\section*{Free-electron sidebands in an optical near field}

An electron of charge $-e$ travels along $z$ with central momentum $p_0$, energy $E_0$ and velocity $v$. On its straight path it meets the field component
\begin{equation}
E_z(z,t)=F(z)\,e^{-i\omega t}+F^*(z)\,e^{i\omega t},
\label{field}
\end{equation}
so the real field has the amplitude $2|F|$. The index $l$ counts the quanta $\hbar\omega$ which the electron gains; negative $l$ means loss. Three premises hold throughout.
\begin{itemize}
\item No recoil: the electron's dispersion relation is expanded to first order about $p_0$.
\item The incident wave packet spans many optical periods, and its energy spread is below $\hbar\omega$.
\item The amplitude $F(z)$ is constant in time while the packet passes, and $F\to0$ at both ends of the path.
\end{itemize}

\subsection*{Problem 1: What does the field write on the electron?}

Choose the gauge with zero scalar potential, so that $E_z=-\partial A_z/\partial t$. Find the factor by which the field multiplies the electron's wave function.

\textbf{Predict first.} With a linear dispersion relation, can the field change the shape of $|\psi|^2$, or the phase alone?

\textbf{Solution.} Equation~(\ref{field}) gives
\begin{equation}
A_z(z,t)=\frac{F(z)}{i\omega}\,e^{-i\omega t}+\mathrm{c.c.}
\end{equation}
The field replaces $p$ by $p+eA$ in the dispersion relation. To first order about $p_0$ the energy becomes $E_0+v(p_z-p_0+eA_z)$; transverse components drop out because the transverse velocity is zero. Write $\psi=e^{i(p_0z-E_0t)/\hbar}\,\varphi$. Then
\begin{equation}
i\hbar\left(\frac{\partial}{\partial t}+v\frac{\partial}{\partial z}\right)\varphi=e\,v\,A_z(z,t)\,\varphi .
\end{equation}
The left side is a derivative along the line of constant $\tau=t-z/v$. On that line the time at position $z'$ is $\tau+z'/v$, and $dt=dz'/v$. Integration over the whole path gives
\begin{equation}
\varphi_{\mathrm{out}}=\varphi_{\mathrm{in}}\exp\left[-\frac{ie}{\hbar}\int_{-\infty}^{\infty}A_z\!\left(z',\tau+\frac{z'}{v}\right)dz'\right].
\end{equation}
Insert $A_z$ and define the coupling
\begin{equation}
g=\frac{e}{\hbar\omega}\int_{-\infty}^{\infty}F(z)\,e^{-i\omega z/v}\,dz .
\label{g}
\end{equation}
With $\theta=\omega\tau$ and $g=|g|e^{i\chi}$ the factor is
\begin{equation}
\exp\left(g^*e^{i\theta}-g\,e^{-i\theta}\right)=\exp\left[2i|g|\sin(\theta-\chi)\right].
\label{phase}
\end{equation}
Its modulus is 1. The field writes a phase alone, and this phase is periodic in $\theta$.

\subsection*{Problem 2: From a phase to sidebands}

Find the probability $P_l$ of a net gain of $l$ quanta, and the mean and variance of $l$.

\textbf{Predict first.} The phase swings between $-2|g|$ and $2|g|$. Will the variance grow as $|g|$ or as $|g|^2$?

\textbf{Solution.} The Jacobi--Anger expansion of Eq.~(\ref{phase}) is
\begin{equation}
e^{2i|g|\sin(\theta-\chi)}=\sum_{m=-\infty}^{\infty}J_m(2|g|)\,e^{im(\theta-\chi)} .
\end{equation}
A factor $e^{im\theta}$ contains $e^{im\omega t}$ and therefore lowers the energy by $m\hbar\omega$, so $l=-m$. Because $J_{-l}=(-1)^lJ_l$,
\begin{equation}
P_l=J_l(2|g|)^2 .
\label{bessel}
\end{equation}
The distribution is even in $l$, so its mean is zero. For the variance, apply Parseval's theorem to the $\theta$-derivative of the phase factor:
\begin{equation}
\sum_l l^2P_l=\frac{1}{2\pi}\int_0^{2\pi}4|g|^2\cos^2(\theta-\chi)\,d\theta=2|g|^2 .
\end{equation}
The variance grows as $|g|^2$, and the rms energy change is $\sqrt2\,|g|\hbar\omega$.

\subsection*{Problem 3: Let the field have quanta}

Replace the classical field by one mode,
\begin{equation}
\hat E_z(z,t)=F_1(z)\,\hat a\,e^{-i\omega t}+\mathrm{h.c.},\qquad [\hat a,\hat a^\dagger]=1,
\end{equation}
whose decay during the passage is left out. Let $g_Q$ be Eq.~(\ref{g}) with $F_1$ in place of $F$. Find the electron's distribution for an empty mode and for a coherent state $|\alpha\rangle$ with mean quantum number $\bar n=|\alpha|^2$.

\textbf{Predict first.} An empty mode has zero mean field. Does the electron then leave with its energy unchanged?

\textbf{Solution.} A path element $dz$ contributes the exponent $\lambda^*\hat a^\dagger e^{i\theta}-\lambda\hat a e^{-i\theta}$, where $\lambda=(e/\hbar\omega)F_1e^{-i\omega z/v}dz$. The commutator of two such exponents is $\lambda_1^*\lambda_2-\lambda_1\lambda_2^*$. This is a number that does not depend on $\theta$. The ordered product of all elements is therefore one exponential, up to a constant phase:
\begin{equation}
\hat S=\hat D(\beta)=\exp(\beta\hat a^\dagger-\beta^*\hat a),\qquad \beta=g_Q^*\,e^{i\theta}.
\end{equation}

\emph{Empty mode.} The displacement operator creates a coherent state from the vacuum:
\begin{equation}
\hat D(\beta)|0\rangle=e^{-|g_Q|^2/2}\sum_{k=0}^{\infty}\frac{(g_Q^*)^k}{\sqrt{k!}}\,e^{ik\theta}\,|k\rangle .
\end{equation}
Each $|k\rangle$ comes with $e^{ik\theta}$, that is, with an electron which has lost $k$ quanta. Hence
\begin{equation}
P_{-k}=e^{-|g_Q|^2}\,\frac{|g_Q|^{2k}}{k!},\qquad k=0,1,2,\dots
\label{poisson}
\end{equation}
The electron can lose energy but cannot gain it. The losses are Poissonian with mean $|g_Q|^2$.

\emph{Coherent state.} Pause before reading on: where should the classical phase factor reappear? Write $|\alpha\rangle=\hat D(\alpha)|0\rangle$ and exchange the two displacements:
\begin{equation}
\hat D(\beta)\hat D(\alpha)|0\rangle=e^{\beta\alpha^*-\beta^*\alpha}\,\hat D(\alpha)\hat D(\beta)|0\rangle .
\label{swap}
\end{equation}
The exponent is $g^*e^{i\theta}-g\,e^{-i\theta}$ with $g=g_Q\alpha$. This is the factor of Eq.~(\ref{phase}), with
\begin{equation}
|g|=|g_Q|\sqrt{\bar n}.
\end{equation}
The operator $\hat D(\alpha)$ on the right of Eq.~(\ref{swap}) acts on the field alone and does not depend on $\theta$, so it drops out of the electron's probabilities. The state $\hat D(\beta)|0\rangle$ adds the Poisson losses of Eq.~(\ref{poisson}). As the states $|k\rangle$ are orthogonal, probabilities add:
\begin{equation}
P_l=\sum_{k=0}^{\infty}e^{-|g_Q|^2}\frac{|g_Q|^{2k}}{k!}\,J_{l+k}(2|g|)^2 .
\label{full}
\end{equation}
This is the distribution of the difference of two independent numbers, a classical gain and a Poisson loss. Its mean is $-|g_Q|^2$ and its variance is
\begin{equation}
2|g|^2+|g_Q|^2=|g_Q|^2(2\bar n+1).
\end{equation}
For $\bar n\to\infty$ at fixed $|g|$, $|g_Q|$ vanishes and Eq.~(\ref{bessel}) returns.

\subsection*{Problem 4: What fixes the vacuum loss?}

Express $|g_Q|^2$ through the Green tensor $G$ of the surroundings, with the convention
\begin{equation}
\nabla\times\nabla\times G-\frac{\omega^2}{c^2}\,\varepsilon\,G=\mathbf 1\,\delta(\mathbf r-\mathbf r') .
\end{equation}
The surroundings are reciprocal and in their ground state.

\textbf{Predict first.} Loss requires a place for the energy to go. Which part of $G$ should appear, the real or the imaginary one?

\textbf{Solution.} Write $\hat E_z(z,t)=\int_0^\infty\hat E_z(z,\omega)e^{-i\omega t}d\omega+\mathrm{h.c.}$ The fluctuation--dissipation theorem for the ground state reads
\begin{equation}
\langle\hat E_z(z,\omega)\hat E_z^\dagger(z',\omega')\rangle=\frac{\hbar\mu_0\omega^2}{\pi}\,\mathrm{Im}\,G_{zz}(z,z',\omega)\,\delta(\omega-\omega').
\end{equation}
For a single narrow mode, integration over its line gives $F_1(z)F_1^*(z')$. Put this product into
\begin{equation}
|g_Q|^2=\left(\frac{e}{\hbar\omega}\right)^2\int\!\!\int F_1(z)F_1^*(z')\,e^{-i\omega(z-z')/v}\,dz\,dz' .
\end{equation}
Reciprocity makes $\mathrm{Im}\,G_{zz}$ symmetric in $z$ and $z'$, so the sine part cancels:
\begin{equation}
|g_Q|^2=\int_{\mathrm{line}}\Gamma(\omega)\,d\omega,
\end{equation}
\begin{equation}
\Gamma(\omega)=\frac{\mu_0e^2}{\pi\hbar}\int\!\!\int\cos\!\left[\frac{\omega(z-z')}{v}\right]\mathrm{Im}\,G_{zz}(z,z',\omega)\,dz\,dz' .
\label{gamma}
\end{equation}
The double path integral thus carries a phase factor, and it yields a loss probability per unit angular frequency. The prefactor equals $4\alpha_{\mathrm{fs}}/c$, with $\alpha_{\mathrm{fs}}$ the fine-structure constant.

\emph{Check the prefactor.} Take a mode of frequency $\omega_0$ in a lossless dielectric without dispersion. Its real mode function $\mathbf u$ obeys $\int\varepsilon\,\mathbf u^2d^3r=1$, and $F_1=\sqrt{\hbar\omega_0/2\varepsilon_0}\,u_z$. With a small damping rate $\kappa$ its part of the Green tensor is
\begin{equation}
G_{zz}=\frac{c^2u_z(z)u_z(z')}{\omega_0^2-\omega^2-i\kappa\omega}.
\end{equation}
For $\kappa\to0$ the area under $\mathrm{Im}\,G_{zz}$ is $\pi c^2u_z(z)u_z(z')/2\omega_0$. Equation~(\ref{gamma}) and Eq.~(\ref{g}) then both give
\begin{equation}
|g_Q|^2=\frac{e^2}{2\varepsilon_0\hbar\omega_0}\left|\int u_z(z)\,e^{-i\omega_0z/v}dz\right|^2 .
\end{equation}

\subsection*{Problem 5: Electrons passing a gold nanotip}

Electrons of kinetic energy 120 keV pass a gold nanotip lit at a vacuum wavelength of 800 nm. The tip enters through a model near field on the electron's path,
\begin{equation}
F(z)=F_0\,e^{-z^2/2s^2},
\end{equation}
with assumed values $s=$ 50 nm and $F_0=$ 0.05 V/nm. The field belongs to one mode in a coherent state. The field per quantum has the same shape, with an assumed peak $F_1(0)=$ 0.001 V/nm. The numbers below are therefore those of the model. Find the sidebands, the energy width and the vacuum loss.

\textbf{Predict first.} At fixed $F_0$, does a longer near field always couple more strongly? And is the line at $l=0$ the strongest?

\textbf{Solution.} The Lorentz factor $\gamma=1+E_{\mathrm{kin}}/m_ec^2=$ 1.235 gives $v/c=\sqrt{1-1/\gamma^2}=$ 0.587. The quantum is $\hbar\omega=$ 1.55 eV. The Gaussian integral in Eq.~(\ref{g}) yields
\begin{equation}
g=\frac{\sqrt{2\pi}\,eF_0s}{\hbar\omega}\,\exp\left(-\frac{\omega^2s^2}{2v^2}\right).
\end{equation}
The result is $|g|=$ 3.23. The derivative of $g$ with respect to $s$ is proportional to $1-\omega^2s^2/v^2$. The coupling therefore peaks at $s=v/\omega=$ 74.7 nm and falls for longer fields, because the field then reverses while the electron is still inside it. The tip's $s$ lies below this optimum.

With $2|g|=$ 6.46, Eq.~(\ref{bessel}) gives these probabilities, equal for $l$ and $-l$:

\begin{center}
\begin{tabular}{c|c}
$|l|$ & $P_l$ (\%) \\ \hline
0 & 6.47 \\
1 & 2.69 \\
2 & 9.31 \\
3 & 0.06 \\
4 & 7.96 \\
5 & 13.98 \\
6 & 8.78 \\
7 & 3.11 \\
8 & 0.73
\end{tabular}
\end{center}

The largest entry belongs to $|l|=5$, not to the centre.

Why is the line at $|l|=3$ almost dark while the one at $|l|=5$ is the strongest? The plot shows three probabilities from Eq.~(\ref{bessel}) against the peak field $F_0$, with $s=$ 50 nm, the electron energy of 120 keV and the wavelength of 800 nm held fixed. Each line brightens and fades as the field grows, and the model's $F_0=$ 0.05 V/nm happens to lie close to a zero of $P_3$ and to the first maximum of $P_5$.

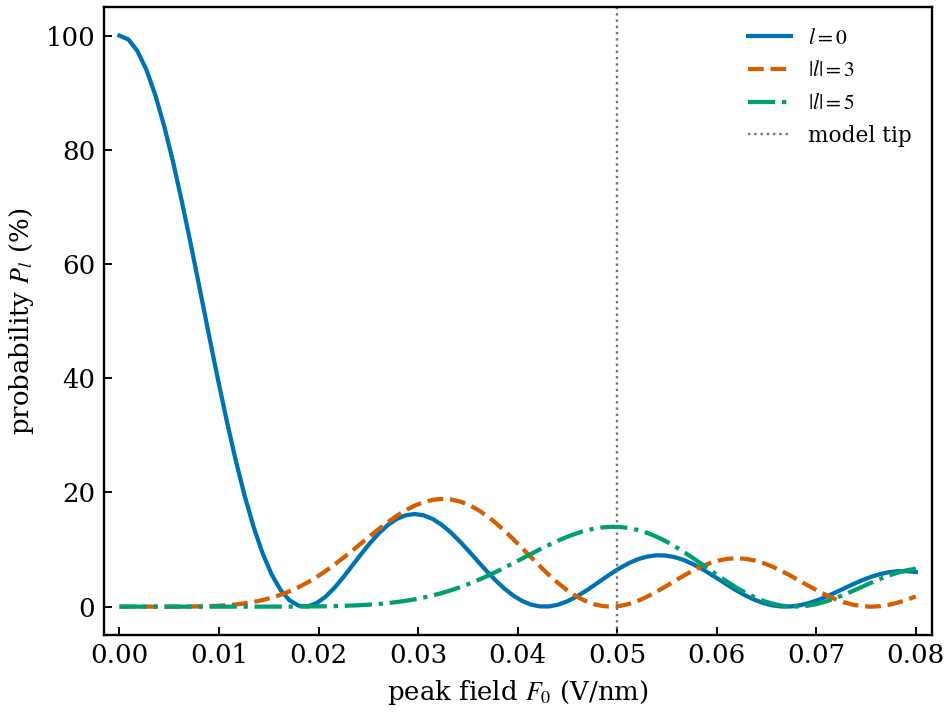

Now the quantum part. The two fields have the same shape, so $\bar n=(F_0/F_1(0))^2=$ 2500 and $|g_Q|=|g|/\sqrt{\bar n}=$ 0.0646. If the light is switched off and the mode is empty, 0.418 quanta are lost per 100 electrons on average. By Problem 4, $|g_Q|^2$ is also the area of $\Gamma(\omega)$ under the mode's line.

With the light on, the vacuum part shifts the mean energy by $-|g_Q|^2\hbar\omega=$ −6.48 meV. The rms width is
\begin{equation}
\sigma_E=\hbar\omega\sqrt{2|g|^2+|g_Q|^2},
\end{equation}
which is 7.08 eV.

\emph{Test the no-recoil premise.} The next term of the dispersion relation is $(\delta p)^2/2\gamma^3m_e$, with $\delta p=l\hbar\omega/v$. Over a path $L$ it adds the phase
\begin{equation}
\delta\phi=\frac{l^2\hbar\omega^2L}{2\gamma^3m_ev^3}.
\end{equation}
For $|l|=10$ and $L=6s$ this is 0.94 mrad. The sidebands with $|l|\le10$ carry 99.996 \% of the probability in Eq.~(\ref{bessel}).